\section*{Square-root branching of the three-phase pressure line at the melting point}

\subsection*{1. Premises and conventions}

A group-III element A and a group-V element B form a solid compound AB, a binary liquid and a vapour. With two components and three phases, the Gibbs phase rule leaves one degree of freedom. Three-phase equilibrium is therefore a line in the plane of the temperature $T$ and the partial pressure $p$ of the dimer $\mathrm{B_2}$. Its shape near the melting point follows from six premises, in which $R$ is the gas constant and $x$ the atom fraction of B in the liquid.

\begin{enumerate}
\item[P1.] The solid has the fixed composition AB. Its Gibbs energy per mole of pairs (one mole of A and one mole of B) is $G_s(T)$.

\item[P2.] The liquid is a regular solution of atoms. Its Gibbs energy per mole of atoms is
\begin{equation}\label{eq:g}
g=(1-x)\mu_A^0+x\mu_B^0+RT\,[x\ln x+(1-x)\ln(1-x)]+Wx(1-x),
\end{equation}
where $\mu_A^0(T)$ and $\mu_B^0(T)$ refer to the pure liquids and $W$ is constant.

\item[P3.] The Gibbs energies of solid and liquid do not depend on pressure. The vapour is an ideal gas mixture, which may contain other species besides $\mathrm{B_2}$. All standard chemical potentials are smooth functions of $T$.

\item[P4.] At the melting point $T_m$ the solid and the stoichiometric liquid, $x=1/2$, have equal Gibbs energies. The fusion entropy $S>0$ is the entropy of two moles of atoms of this liquid minus that of one mole of solid pairs. It is constant.

\item[P5.] The enthalpy $L$ needed to form one mole of gaseous $\mathrm{B_2}$ from two moles of B dissolved in the stoichiometric liquid is constant.

\item[P6.] The inequality $W<2RT$ holds at $T_m$ and at every temperature considered.
\end{enumerate}

Define the distance below the melting point and two positive energies,
\begin{equation}\label{eq:defs}
\theta=T_m-T,\qquad D=2RT-W,\qquad D_m=2RT_m-W .
\end{equation}
An asterisk marks a property of the stoichiometric liquid at temperature $T$; for $\theta>0$ this liquid is a supercooled reference state. The $\mathrm{B_2}$ pressure over the stoichiometric liquid at $T_m$ is $p_m$. Upper signs refer to the B-rich liquid, lower signs to the A-rich liquid.

\subsection*{2. Chemical potentials in the liquid}

For amounts $n_A$ and $n_B$, with $n=n_A+n_B$ and $x=n_B/n$, Eq.~\eqref{eq:g} gives the total Gibbs energy
\begin{equation}
G=n_A\mu_A^0+n_B\mu_B^0+RT\left[n_A\ln\frac{n_A}{n}+n_B\ln\frac{n_B}{n}\right]+W\frac{n_An_B}{n}.
\end{equation}
Differentiate with respect to $n_B$ at fixed $n_A$ and $T$. The bracket gives $\ln x+1-n_B/n-n_A/n=\ln x$, and $n_An_B/n$ gives $n_A^2/n^2=(1-x)^2$. Exchanging A and B gives the other derivative. Hence
\begin{align}
\mu_A&=\mu_A^0+RT\ln(1-x)+Wx^2,\label{eq:muA}\\
\mu_B&=\mu_B^0+RT\ln x+W(1-x)^2.\label{eq:muB}
\end{align}
These satisfy $g=(1-x)\mu_A+x\mu_B$ and $\partial g/\partial x=\mu_B-\mu_A$. Since $x(1-x)\le 1/4$,
\begin{equation}\label{eq:convex}
\frac{\partial^2g}{\partial x^2}=\frac{RT}{x(1-x)}-2W\ \ge\ 2D>0 .
\end{equation}
By P6, then, $g$ is convex and the liquid does not separate into two liquids. The curvature at $x=1/2$ is $2D$.

Measure the departure from stoichiometry by $y=2x-1$, with $-1<y<1$. Insert $x=(1+y)/2$ in Eqs.~\eqref{eq:muA} and \eqref{eq:muB}, and subtract the values at $y=0$ and the same temperature. The pure-liquid terms cancel:
\begin{align}
\Delta\mu_A\equiv\mu_A-\mu_A^*&=RT\ln(1-y)+\frac{W}{4}(y^2+2y),\label{eq:dA}\\
\Delta\mu_B\equiv\mu_B-\mu_B^*&=RT\ln(1+y)+\frac{W}{4}(y^2-2y).\label{eq:dB}
\end{align}
With $\ln[(1+y)/(1-y)]=2\,\mathrm{artanh}\,y$, the sum and the difference are
\begin{align}
\Delta\mu_A+\Delta\mu_B&=RT\ln(1-y^2)+\frac{W}{2}y^2,\label{eq:sum}\\
\Delta\mu_B-\Delta\mu_A&=2RT\,\mathrm{artanh}\,y-Wy.\label{eq:diff}
\end{align}
The sum is even in $y$ and starts as $-Dy^2/2$. The difference is odd and starts as $Dy$.

\subsection*{3. The liquidus}

The reaction $\mathrm{AB(s)}\rightleftharpoons\mathrm{A(l)}+\mathrm{B(l)}$ is at equilibrium when
\begin{equation}\label{eq:sl}
\mu_A+\mu_B=G_s .
\end{equation}
The Gibbs energy of fusion to the stoichiometric liquid is $\mu_A^*+\mu_B^*-G_s$ per mole of pairs. By P4 it vanishes at $T_m$ and has the temperature derivative $-S$. Integration from $T_m$ to $T$ gives
\begin{equation}\label{eq:fus}
\mu_A^*+\mu_B^*-G_s=S\theta .
\end{equation}
Subtract Eq.~\eqref{eq:fus} from Eq.~\eqref{eq:sl}:
\begin{equation}\label{eq:sumS}
\Delta\mu_A+\Delta\mu_B=-S\theta .
\end{equation}
With Eq.~\eqref{eq:sum} and $u=y^2$, this is the liquidus equation
\begin{equation}\label{eq:liq}
f(u)\equiv-RT\ln(1-u)-\frac{W}{2}u=S\theta .
\end{equation}

Count its solutions at fixed $T$. We have $f(0)=0$, and $f\to\infty$ as $u\to1$. In between,
\begin{equation}
\frac{\partial f}{\partial u}=\frac{RT}{1-u}-\frac{W}{2}\ \ge\ \frac{D}{2}>0 .
\end{equation}
So there is no solution for $\theta<0$, the solution $u=0$ for $\theta=0$, and a single solution $u=y_L^2$, with $0<y_L<1$, for $\theta>0$. Below the melting point two liquids can each coexist with the solid:
\begin{equation}\label{eq:branches}
y=\pm y_L,\qquad x_\pm=\frac{1\pm y_L}{2}.
\end{equation}
These are the two liquidus branches. They meet at $x=1/2$, $T=T_m$.

Equation~\eqref{eq:liq} is linear in $T$. Put $T=T_m-\theta$ and collect the terms in $\theta$:
\begin{equation}\label{eq:theta}
\theta=\frac{-RT_m\ln(1-u)-Wu/2}{S-R\ln(1-u)}
=\frac{D_m}{2S}\,u+O(u^2).
\end{equation}
The right side is analytic at $u=0$, with nonzero slope by P6. By the inverse function theorem, $u$ is an analytic function of $\theta$ near $\theta=0$, and it starts as $2S\theta/D_m$. Taking the square root,
\begin{equation}\label{eq:y0}
y_L=y_0\,[1+O(\theta)],\qquad y_0=\sqrt{\frac{2S\theta}{D_m}} .
\end{equation}

\subsection*{4. The dimer pressure along the liquidus}

The reaction $2\,\mathrm{B(l)}\rightleftharpoons\mathrm{B_2(g)}$ is at equilibrium when
\begin{equation}\label{eq:lv}
\mu_2^\circ(T)+RT\ln\frac{p}{p^\circ}=2\mu_B ,
\end{equation}
where $\mu_2^\circ$ is the chemical potential of the ideal dimer gas at the standard pressure $p^\circ$. By P3 this holds for the partial pressure $p$ whatever other species are present. Write the same condition for the stoichiometric liquid, whose dimer pressure is $p^*(T)$, and subtract:
\begin{equation}\label{eq:pstar}
\ln\frac{p}{p^*}=\frac{2\Delta\mu_B}{RT}.
\end{equation}

The Gibbs--Helmholtz relation, applied to $\ln(p^*/p^\circ)=(2\mu_B^*-\mu_2^\circ)/RT$, gives $d\ln p^*/dT=L/RT^2$. With $L$ constant (P5) and $p^*(T_m)=p_m$,
\begin{equation}\label{eq:vH}
\ln\frac{p^*}{p_m}=-\frac{L}{R}\left(\frac1T-\frac1{T_m}\right)=-\frac{L\theta}{RTT_m}.
\end{equation}

On the liquidus, add Eq.~\eqref{eq:diff} to Eq.~\eqref{eq:sumS} to eliminate $\Delta\mu_A$:
\begin{equation}\label{eq:2dB}
2\Delta\mu_B=2RT\,\mathrm{artanh}\,y-Wy-S\theta .
\end{equation}
Insert this in Eq.~\eqref{eq:pstar}, add Eq.~\eqref{eq:vH}, and set $y=\pm y_L$. The pressures on the two branches obey
\begin{equation}\label{eq:full}
\ln\frac{p_\pm}{p_m}=\pm\Lambda-\frac{H\theta}{RTT_m},
\end{equation}
where
\begin{equation}\label{eq:Lam}
\Lambda=2\,\mathrm{artanh}\,y_L-\frac{Wy_L}{RT},\qquad H=L+ST_m .
\end{equation}
Equations~\eqref{eq:liq}, \eqref{eq:full} and \eqref{eq:Lam} give the three-phase line under P1--P6, with no expansion in $\theta$. Since $\mathrm{artanh}\,y_L>y_L$, we have $\Lambda>Dy_L/RT>0$. The B-rich branch thus has the higher pressure. The sum and the difference of the two equations \eqref{eq:full} are
\begin{equation}\label{eq:ratio}
\ln\frac{\sqrt{p_+p_-}}{p_m}=-\frac{H\theta}{RTT_m},\qquad
\ln\frac{p_+}{p_-}=2\Lambda .
\end{equation}
The geometric mean of the two pressures does not depend on $W$, once $p_m$ and $H$ are given. Their ratio does not depend on $L$.

\subsection*{5. Leading order at the melting point}

Use $\mathrm{artanh}\,y=y+y^3/3+O(y^5)$ in Eq.~\eqref{eq:Lam}:
\begin{equation}\label{eq:Lamser}
\Lambda=\frac{D}{RT}\,y_L+\frac23\,y_L^3+O(y_L^5).
\end{equation}
By Eq.~\eqref{eq:y0}, $y_L$ is of order $\theta^{1/2}$, so the cubic term is of order $\theta^{3/2}$. Replacing $D/RT$ by $D_m/RT_m$, and $y_L$ by $y_0$, also changes $\Lambda$ at order $\theta^{3/2}$. Therefore $\Lambda=\Lambda_0+O(\theta^{3/2})$, with
\begin{equation}\label{eq:Lam0}
\Lambda_0=\frac{D_m}{RT_m}\sqrt{\frac{2S\theta}{D_m}}=\frac{\sqrt{2SD_m\theta}}{RT_m}.
\end{equation}
The last term of Eq.~\eqref{eq:full} is of order $\theta$. The result is
\begin{equation}\label{eq:result}
\boxed{\;\ln\frac{p_\pm}{p_m}=\pm\frac{\sqrt{2S\,(2RT_m-W)\,(T_m-T)}}{RT_m}+O(T_m-T)\;}
\end{equation}
It holds under P1--P6 as $T\to T_m$ from below, with $S$ per mole of pairs and $W$ defined per mole of atoms by Eq.~\eqref{eq:g}.

The exponent $1/2$ comes from the two parities in Eqs.~\eqref{eq:sum} and \eqref{eq:diff}. The solid fixes the sum of the chemical potentials, in which the terms linear in $y$ cancel, so $\theta$ is quadratic in $y$. The vapour follows $\mu_B$, which keeps its linear term, so $\ln(p/p_m)$ is linear in $y$.

For the leading term, the constancy of $S$, $L$ and $W$ can be relaxed to smooth dependence on $T$. The right side of Eq.~\eqref{eq:liq} then changes by $O(\theta^2)$, the coefficient $D$ changes by $O(\theta)$, and $\ln(p^*/p_m)$ remains $O(\theta)$. Equations~\eqref{eq:y0} and \eqref{eq:result} keep their form, with $S$ and $W$ taken at $T_m$.

\subsection*{6. The next two orders}

Return to constant $S$, $L$ and $W$. Expand Eq.~\eqref{eq:liq} through second order in $u$ and $\theta$, using $D=D_m-2R\theta$:
\begin{equation}
\frac12(D_m-2R\theta)\,u+\frac12RT_m\,u^2=S\theta+O(\theta^3).
\end{equation}
Put $u=u_1\theta+u_2\theta^2+O(\theta^3)$. The terms in $\theta$ give $u_1=2S/D_m$. The terms in $\theta^2$ give $D_mu_2-2Ru_1+RT_mu_1^2=0$, so that
\begin{equation}
\frac{u_2}{u_1}=\frac{2R}{D_m}\left(1-\frac{ST_m}{D_m}\right).
\end{equation}
The square root halves this relative correction:
\begin{equation}\label{eq:ynext}
y_L=y_0\left[1+\frac{R}{D_m}\left(1-\frac{ST_m}{D_m}\right)\theta+O(\theta^2)\right].
\end{equation}
The coefficient of $y_L$ in Eq.~\eqref{eq:Lamser} is
\begin{equation}\label{eq:Dnext}
\frac{D}{RT}=2-\frac{W}{RT}=\frac{D_m}{RT_m}\left[1-\frac{W\theta}{D_mT_m}+O(\theta^2)\right].
\end{equation}
The cubic term of Eq.~\eqref{eq:Lamser}, divided by $\Lambda_0$, starts as
\begin{equation}\label{eq:cubic}
\frac23\,\frac{RT_m}{D_m}\,y_0^2=\frac{4RT_mS}{3D_m^2}\,\theta .
\end{equation}
Add the three relative corrections in Eqs.~\eqref{eq:ynext}--\eqref{eq:cubic}. Then $\Lambda=\Lambda_0[1+c\,\theta+O(\theta^2)]$, with
\begin{equation}\label{eq:c}
c=\frac{RT_m-W}{D_mT_m}+\frac{RT_mS}{3D_m^2}.
\end{equation}
In the last term of Eq.~\eqref{eq:full}, replacing $T$ by $T_m$ makes a change of order $\theta^2$. Thus
\begin{equation}\label{eq:series}
\ln\frac{p_\pm}{p_m}=\pm\Lambda_0\,(1+c\,\theta)-\frac{H\theta}{RT_m^2}+O(\theta^2).
\end{equation}

The term linear in $\theta$ shifts both branches equally. For $H\ne0$ its magnitude relative to the leading term is
\begin{equation}\label{eq:cross}
\frac{|H|\,\theta}{RT_m^2\,\Lambda_0}=\sqrt{\frac{\theta}{\theta_\times}},\qquad
\theta_\times=\frac{2SD_mT_m^2}{H^2}.
\end{equation}
Both corrections in Eq.~\eqref{eq:series} are therefore small against $\Lambda_0$ when $\theta\ll\theta_\times$ and $|c|\theta\ll1$. In the ratio $p_+/p_-$ the linear term cancels, and the first relative correction to its logarithm is $c\,\theta$.

\subsection*{7. Consequences}

\paragraph{Shape of the line.}
Differentiate Eq.~\eqref{eq:full}, using $d/dT=-d/d\theta$ and $d\Lambda_0/d\theta=\Lambda_0/2\theta$:
\begin{equation}
\frac{d\ln p_\pm}{dT}=\mp\frac{1}{RT_m}\sqrt{\frac{SD_m}{2\theta}}+O(1).
\end{equation}
The slopes diverge with opposite signs at $T_m$. Close to the melting point, cooling raises the pressure on the B-rich branch and lowers it on the A-rich branch. As functions of the signed variable $y$, both $\theta$ and $\ln(p/p_m)$ are analytic, and the latter has the nonzero slope $D_m/RT_m$ at $y=0$. Eliminating $y$ gives
\begin{equation}\label{eq:parabola}
T_m-T=\frac{(RT_m)^2}{2SD_m}\left(\ln\frac{p}{p_m}\right)^2+O\!\left(\left|\ln\frac{p}{p_m}\right|^3\right).
\end{equation}
The two branches form one smooth curve $T(\ln p)$, with a parabolic maximum at $p_m$.

\paragraph{Pressure window of the solid.}
Let the solid be in equilibrium with vapour at given $T<T_m$ and $p$. Equation~\eqref{eq:lv} then fixes the chemical potential $\hat\mu_B$ of B, and the solid fixes $\hat\mu_A=G_s-\hat\mu_B$. Forming one mole of liquid atoms from this reservoir changes the Gibbs energy by
\begin{equation}
\Delta g(x)=g(x)-(1-x)\hat\mu_A-x\hat\mu_B .
\end{equation}
By Eq.~\eqref{eq:convex}, $\Delta g$ has a single minimum, located where $\mu_B-\mu_A=\hat\mu_B-\hat\mu_A=2\hat\mu_B-G_s$. The left side increases with $x$ and the right side with $p$, so the minimum moves to larger $x$ as $p$ rises. At the minimum the differences $\mu_A-\hat\mu_A$ and $\mu_B-\hat\mu_B$ are equal, and each is half of $\mu_A+\mu_B-G_s$. Equations~\eqref{eq:sum} and \eqref{eq:fus} then give
\begin{equation}
\Delta g_{\min}=\frac12\left[S\theta-f(y^2)\right].
\end{equation}
This is positive for $|y|<y_L$, zero at $y=\pm y_L$, where $p=p_\pm$, and negative beyond. The solid is therefore stable against the formation of liquid for $p_-<p<p_+$. The width of this window in $\ln p$ is $2\Lambda$, and it closes as $\sqrt{T_m-T}$.

\paragraph{Other vapour species.}
Equations~\eqref{eq:2dB} and \eqref{eq:sumS} give $\Delta\mu_B/RT=\pm\Lambda_0/2+O(\theta)$ and $\Delta\mu_A/RT=\mp\Lambda_0/2+O(\theta)$. A molecule $\mathrm{B}_k$ has the chemical potential $k\mu_B$, and a gaseous A atom has $\mu_A$. Their pressures over the stoichiometric liquid vary smoothly with $T$ (P3), which contributes $O(\theta)$ to the logarithms. Referred to their values at the melting point, the partial pressures obey
\begin{equation}
\ln\frac{p_{\mathrm{B}_k}}{p_{\mathrm{B}_k,m}}=\pm\frac{k}{2}\Lambda_0+O(\theta),\qquad
\ln\frac{p_{\mathrm{A}}}{p_{\mathrm{A},m}}=\mp\frac12\Lambda_0+O(\theta).
\end{equation}
To leading order the tetramer branches twice as widely as the dimer in $\ln p$. The group-III atom branches half as widely, and in the opposite sense.

\subsection*{8. Numerical illustration: a model of GaAs, 5 K below its melting point}

Let A stand for Ga, B for As and $p$ for the $\mathrm{As_2}$ partial pressure. Take the assumed round parameters $T_m$ = 1500 K, $S$ = 70 J/(mol K) per mole of pairs, $W$ = −20 kJ/mol and $L$ = 200 kJ/mol. The results belong to this model and are not measured properties of GaAs.

At $\theta$ = 5 K the temperature is 1495 K. Premise P6 holds because $W$ is negative. The energies that enter are $RT_m$ = 12.47 kJ/mol, $D_m$ = 44.94 kJ/mol and $H$ = 305 kJ/mol.

Equation~\eqref{eq:y0} gives $y_0$ = 0.1248, and the numerical root of Eq.~\eqref{eq:liq} is $y_L$ = 0.1246. The two liquids have the arsenic fractions $x_-$ = 0.4377 and $x_+$ = 0.5623. Equation~\eqref{eq:Lam0} gives $\Lambda_0$ = 0.4497. The pressures at three levels of calculation are:

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\ln(p_+/p_m)$ & $\ln(p_-/p_m)$ & $p_+/p_-$\\
\hline
Leading order, Eq.~\eqref{eq:result} & 0.4497 & -0.4497 & 2.458\\
Through $\theta^{3/2}$, Eq.~\eqref{eq:series} & 0.3696 & -0.5327 & 2.465\\
Unexpanded, Eq.~\eqref{eq:full} & 0.3694 & -0.5329 & 2.465\\
\hline
\end{tabular}
\end{center}

Here $\theta_\times$ = 152 K, so by Eq.~\eqref{eq:cross} the linear term is 18\% of the leading term. The correction $c\,\theta$ is 0.31\%. Compared with the unexpanded solution, the square-root law overestimates $p_+$ by 8.4\% and $p_-$ by 8.7\%. It underestimates their ratio, from which the linear term cancels, by 0.28\%.

At 5 K below its melting point, the model solid is stable against liquid for $\mathrm{As_2}$ pressures between $p_-$ = 0.587 $p_m$ and $p_+$ = 1.45 $p_m$.

Compared with the square-root law $\pm\Lambda_0$, the unexpanded pressures of Eq.~\eqref{eq:full} lie lower on both branches, as the plot of $\ln(p/p_m)$ against $\theta$ shows for $T_m$ = 1500 K, $S$ = 70 J/(mol K), $W$ = −20 kJ/mol and $L$ = 200 kJ/mol. The shift is nearly the same for both and grows almost linearly with $\theta$. The solid is stable between the B-rich and A-rich branches, in a window whose width stays close to $2\Lambda_0$ and closes as $\sqrt{\theta}$ at the melting point.

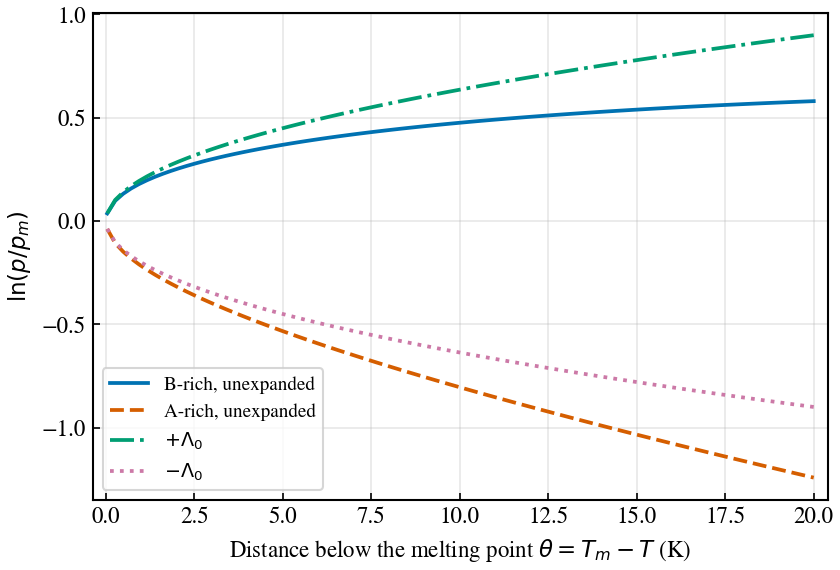

